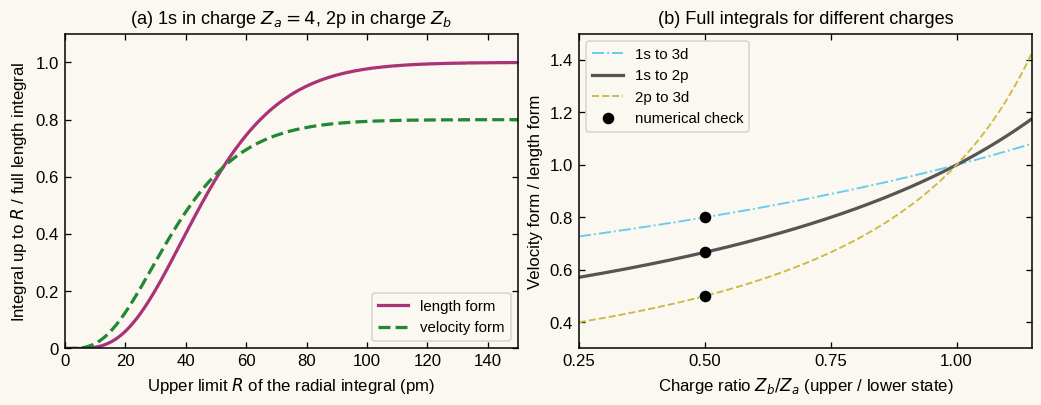

Panel (a) names the charge binding the 1s electron, $Z_a=4$, but not the charge $Z_b$ binding the 2p electron. The curves contain it.

**Derivation.** Use nonrelativistic hydrogen-like states and atomic units. The length form of the dipole integral is $\langle b|z|a\rangle$. The velocity form is $-\langle b|\partial_z|a\rangle/\omega$, with

$$\omega=\frac{Z_a^2}{2}-\frac{Z_b^2}{8}=\frac{\beta}{2}\left(Z_a-\frac{Z_b}{2}\right),\qquad \beta=Z_a+\frac{Z_b}{2}.$$

Since $a\propto e^{-Z_ar}$, the derivative is $\partial_z a=-Z_a(z/r)\,a$. Apart from a common factor, the radial integrands are therefore

$$\text{length: } r^4e^{-\beta r},\qquad \text{velocity: } \frac{Z_a}{\omega}\,r^3e^{-\beta r}.$$

With $\int_0^\infty r^ne^{-\beta r}dr=n!/\beta^{n+1}$, the ratio of the full integrals is

$$h=\frac{\text{velocity}}{\text{length}}=\frac{Z_a\beta}{4\omega}=\frac{Z_a}{2Z_a-Z_b}
\quad\Rightarrow\quad Z_b=Z_a\left(2-\frac1h\right).$$

**Reading the charge.** Both curves in (a) are divided by the full length integral, so $h$ is the height at which the dashed green curve levels off. Read it and insert it: the hidden charge is $Z_b=3$.

**Test on the shape.** The magenta curve must end at 1 whatever $Z_b$ is, but its rise still depends on the charge. Its integrand depends on $r$ only through $\beta r$, apart from a constant factor, and $\int_0^x t^4e^{-t}dt$ reaches half its final value at $x=4.67$. The magenta curve passes 0.5 near $R=45$ pm. With $a_0=52.9$ pm,

$$\beta=\frac{4.67\times52.9}{45}=5.49,\qquad Z_b=2(5.49-4)=2.98.$$

An error of 1 pm in the reading shifts this by about a quarter, so it supports 3 over 2 or 4. This second route uses neither the green curve nor $\omega$.

No single ion has this pair of states, because each belongs to its own potential. That is why the plateaus differ: for $Z_b=Z_a$ the formula gives $h=1$, the point where all three curves meet in (b).